Minority-carrier trapping in p-type silicon: margin comments on the Hornbeck-Haynes apparent lifetime

The lines under comment are

nt = Nt Δn/(Δn + n₁), with n₁ = Nt τt/τg
Δn_app = Δn + b nt, with b = μp/(μn + μp)
τ_app = τr [1 + b Nt/(Δn + n₁)] → τr (1 + b τg/τt) for Δn → 0
slow decay constant ≈ τr + τg + τr τg/τt

Conventions. Δn is the density of free excess electrons, Δp that of excess holes, nt that of trapped electrons and Nt that of traps. G is the generation rate per volume. All of them are uniform through the wafer. τr is the recombination lifetime of a free electron. τt is the mean time a free electron stays free of capture when all traps are empty. τg is the mean time a trapped electron waits before it is emitted to the conduction band.

Premises. The traps exchange electrons with the conduction band alone. The hole density p₀ in the dark is much larger than Δp, and τr and both mobilities are constant. The dopants keep their charge. The electron density n₀ in the dark is much smaller than n₁.

MARGIN 1, to "nt = Nt Δn/(Δn + n₁)": where the saturation comes from, and why n₁ does not count traps

Problem 1. Set up the rate equations and find the steady trap filling. Show that n₁ does not depend on Nt, and bound the error made by leaving out n₀.

Solution. An electron can be captured by an empty trap only, so the capture rate per volume is c Δn (Nt − nt), with a capture coefficient c. With all traps empty it is c Nt Δn, hence 1/τt = c Nt. The rate equations are

dΔn/dt = G − Δn/τr − Δn (1 − nt/Nt)/τt + nt/τg
dnt/dt = Δn (1 − nt/Nt)/τt − nt/τg

Setting the second line to zero gives nt [1/τg + Δn/(Nt τt)] = Δn/τt. Multiplication by Nt τt yields

nt = Nt Δn/(Δn + n₁), n₁ = Nt τt/τg = 1/(c τg).

The last form contains no Nt. Adding traps of the same kind shortens τt and leaves n₁ in place. At Δn = n₁ half of the traps are filled.

With n₀ kept, capture is driven by n₀ + Δn, and the filled fraction is (n₀ + Δn)/(n₀ + Δn + n₁). Its dark value is n₀/(n₀ + n₁). The difference is

Δn n₁/[(n₀ + n₁)(n₀ + Δn + n₁)].

Divided by Δn/(Δn + n₁), this is the product of n₁/(n₀ + n₁) and (Δn + n₁)/(n₀ + Δn + n₁). The second factor is at least as large as the first, so the product is at least (1 + n₀/n₁)⁻², which is at least 1 − 2n₀/n₁. The simple formula is therefore too large by a fraction of at most about 2n₀/n₁ when n₀ ≪ n₁.

MARGIN 2, to "Δn_app = Δn + b nt": how an immobile electron conducts

Problem 2. A trapped electron carries no current. Find its contribution to the photoconductance, and decide whether it matters if the trap is donor-like or acceptor-like.

Solution. A donor-like trap goes from charge +1 to 0 when it captures an electron, an acceptor-like trap from 0 to −1. Both changes are −1, so neutrality reads in either case

Δp = Δn + nt.

The trapped electron is thus paired with a mobile hole. With the elementary charge q the excess conductivity is

Δσ = q (μn Δn + μp Δp) = q (μn + μp) Δn + q μp nt.

The apparent density is defined by the conversion that takes Δp = Δn, namely Δn_app = Δσ/[q (μn + μp)]. Division gives

Δn_app = Δn + b nt, b = μp/(μn + μp).

The weight b holds the hole mobility in its numerator because the hole carries the extra current. Since nt < Nt, the reading exceeds Δn by less than b Nt.

MARGIN 3, to "τ_app → τr (1 + b τg/τt)": what the traps change and what they leave alone

Problem 3. Under steady light the apparent lifetime is τ_app = Δn_app/G. Derive it, find its limit at small Δn, and locate the point where the trapping excess has dropped to half of that limit, first in Δn and then in the reading Δn_app.

Solution. Adding the two rate equations cancels capture and emission:

d(Δn + nt)/dt = G − Δn/τr.

In the steady state Δn = G τr, with or without traps. The traps change the reading and leave the free electron density as it was. Hence

τ_app = (Δn + b nt) τr/Δn = τr [1 + b Nt/(Δn + n₁)].

For Δn → 0 the bracket tends to 1 + b Nt/n₁ = 1 + b τg/τt. This is a plateau.

The excess τ_app/τr − 1 is half its limit at Δn = n₁. There nt = Nt/2, so the reading is

Δn_app = n₁ + b Nt/2 = n₁ [1 + b τg/(2τt)].

On a plot of τ_app against Δn_app the half point therefore does not lie at n₁. It is shifted upward by the factor in the bracket.

MARGIN 4, to the same line read backwards: from the apparent to the recombination lifetime

Problem 4. The formula for τ_app contains Δn, while the instrument delivers A = Δn_app. Solve for Δn, and find how a small relative error of A passes into τr when G and the trap parameters are fixed.

Solution. Multiply A = Δn + b Nt Δn/(Δn + n₁) by Δn + n₁:

Δn² + (n₁ + b Nt − A) Δn − A n₁ = 0.

The product of the roots is −A n₁ < 0, so one root is positive:

Δn = ½ {A − n₁ − b Nt + √[(A − n₁ − b Nt)² + 4n₁A]}.

Then τr = Δn/G = τ_app Δn/A.

For the error, differentiate the reading: dA/dΔn = 1 + b Nt n₁/(Δn + n₁)². A relative error of A enters τr multiplied by

κ = (A/Δn)/(dA/dΔn) = [1 + b Nt/(Δn + n₁)]/[1 + b Nt n₁/(Δn + n₁)²].

Because n₁/(Δn + n₁) < 1, the numerator is the larger, and κ > 1. The correction for trapping amplifies the error of the reading.

MARGIN 5, to "slow constant ≈ τr + τg + τr τg/τt": what the sign ≈ hides

Problem 5. The light is switched off and few traps are filled, nt ≪ Nt. Find both decay constants and the error of the quoted sum.

Solution. With nt/Nt dropped against 1 and G = 0 the rate equations are linear. Insert Δn and nt proportional to exp(−t/θ). A nonzero solution requires

(1/τr + 1/τt − 1/θ)(1/τg − 1/θ) − 1/(τt τg) = 0.

Multiplication by θ² τr τg gives

θ² − S θ + τr τg = 0, S = τr + τg + τr τg/τt.

The two roots, θf (fast) and θs (slow), obey θf + θs = S and θf θs = τr τg. So S is the sum of both constants, and

θs = S − θf = ½ [S + √(S² − 4 τr τg)].

At θ = τr the quadratic equals −τr² τg/τt, and at θ = τg it equals −τr τg²/τt. Both are negative, so τr and τg lie between the roots. It follows that θf is smaller than either of them, and S overstates θs by less than the smaller of τr and τg. The premise behind the sign ≈ is that this smaller time is much less than S. In the limit τt → ∞ with τr = τg the premise fails: both roots equal τr, and S is twice as large.

The mobilities do not appear in θs. The slow constant and the plateau of τ_app are different quantities, with

S − τr (1 + b τg/τt) = τg + (1 − b) τr τg/τt > 0.

MARGIN 6, to the word "quasi-steady": slow compared with which time?

Problem 6. Let the light fade as G = G₀ exp(−t/τF), again with nt ≪ Nt. Find Δn_app/G after the initial transients have died out, and state the condition for the plateau of Problem 3.

Solution. Try Δn and nt proportional to exp(−t/τF). The trap equation gives

nt = Δn (τg/τt)/(1 − τg/τF).

The summed equation gives G = Δn/τr − (Δn + nt)/τF. Eliminating nt and clearing the inner fraction leads to

Δn_app/G = τr (1 + b τg/τt − τg/τF)/(1 − S/τF + τr τg/τF²).

By Problem 5 the denominator is (1 − θs/τF)(1 − θf/τF). It vanishes at τF = θs. For τF > θs the free decays die out faster than the light, and this solution is the one that remains. The plateau follows when τF ≫ θs. The condition τF ≫ τr does not suffice, since θs can be much larger than τr.

MARGIN 7, to the use of the result: a multicrystalline p-type wafer

Problem 7. A wafer at 300 K is measured by quasi-steady-state photoconductance. The light varies so slowly that time derivatives can be dropped. At G = 5 × 10¹⁶ cm⁻³ s⁻¹ the reading is Δn_app = 3.4 × 10¹² cm⁻³. The model wafer has these assumed parameters: Nt = 10¹³ cm⁻³, τt = 10 µs, τg = 1000 µs, μn = 1100 cm²/(V s), μp = 400 cm²/(V s), p₀ = 10¹⁶ cm⁻³, and effective densities of states Nc = 3 × 10¹⁹ cm⁻³ and Nv = 3 × 10¹⁹ cm⁻³.

(a) Find τ_app and τr. (b) Check the premises on n₀ and Δp. (c) Tabulate τ_app and give its plateau. (d) Find the slow decay constant. (e) Find the low-density reading of Δn_app/G for light that fades with τF = 30 ms.

Solution.

(a) The weight is b = 0.267, and n₁ = Nt τt/τg = 1.00 × 10¹¹ cm⁻³. The apparent lifetime is

τ_app = Δn_app/G = 68.0 µs.

The positive root of Problem 4 is Δn = 9.80 × 10¹¹ cm⁻³, hence

τr = Δn/G = 19.6 µs.

The uncorrected value is too large by a factor of 3.47. The error factor is κ = 2.82: a reading that is off by one percent shifts τr by about κ percent.

(b) For nondegenerate carriers n₀ = Nc Nv exp(−Eg/kBT)/p₀. With the compiled gap Eg = 1.12 eV at 300 K (Wing 2021) this gives n₀ = 1.38 × 10⁴ cm⁻³ and 2n₀/n₁ = 2.8 × 10⁻⁷. The dark electrons can be left out. At the reading, nt = 9.07 × 10¹² cm⁻³ and Δp/p₀ = 0.0010, so the wafer is in low injection.

(c) With τr held at the value of (a):

Δn (cm⁻³) | Δn_app (cm⁻³) | τ_app (µs)
1 × 10¹⁰ | 2.52 × 10¹¹ | 495
1 × 10¹¹ | 1.43 × 10¹² | 281
1 × 10¹² | 3.42 × 10¹² | 67.1
1 × 10¹³ | 1.26 × 10¹³ | 24.8
1 × 10¹⁴ | 1.03 × 10¹⁴ | 20.1

The plateau for Δn → 0 is τr (1 + b τg/τt) = 542 µs. The second row lies at Δn = n₁, where the excess over τr is half that of the plateau. Its reading is 14.3 times n₁, which is the shift found in Problem 3.

The excess density, taken once as Δn and once as the reading Δn_app, is the horizontal axis for τ_app, with τr = 19.6 µs, Nt = 10¹³ cm⁻³, τt = 10 µs, τg = 1000 µs and b = 0.267 held fixed. Both curves start from the same plateau and fall towards τr, but they cross the level of half the excess at different densities: at n₁ = 1.00 × 10¹¹ cm⁻³ in Δn, and at 1.43 × 10¹² cm⁻³ in the reading.

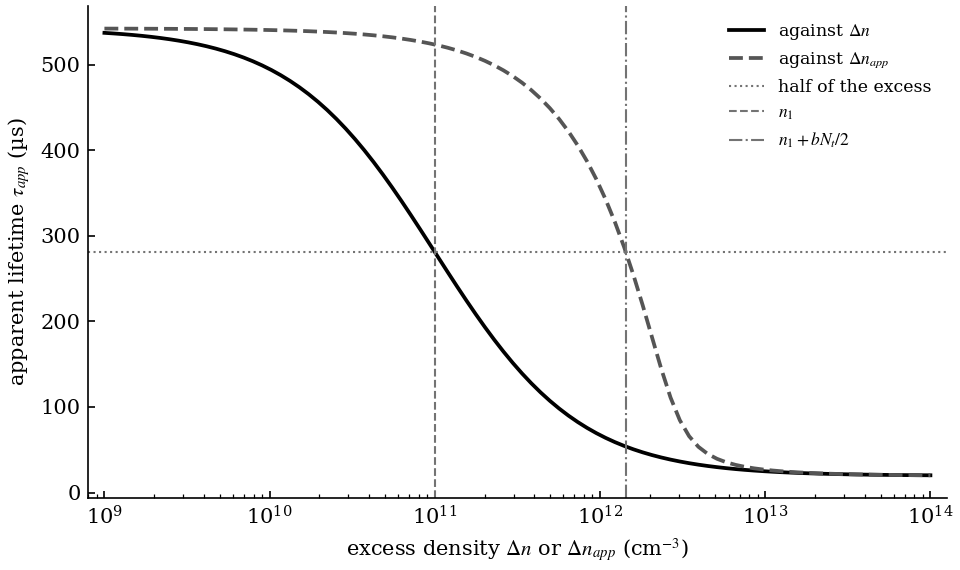

(d) The sum of Problem 5 is S = 2980 µs. The roots are θs = 2970 µs and θf = 6.59 µs. The slow constant is 5.48 times the plateau of τ_app and 152 times τr. A decay constant read from the tail of the photoconductance is thus neither of these two lifetimes.

(e) Here τF is 1530 times τr but 10.1 times θs. The formula of Problem 6 gives Δn_app/G = 601 µs, which exceeds the plateau by 10.9 percent. The excess arises although the light fades slowly on the scale of τr, because the trapped charge follows on the scale of θs.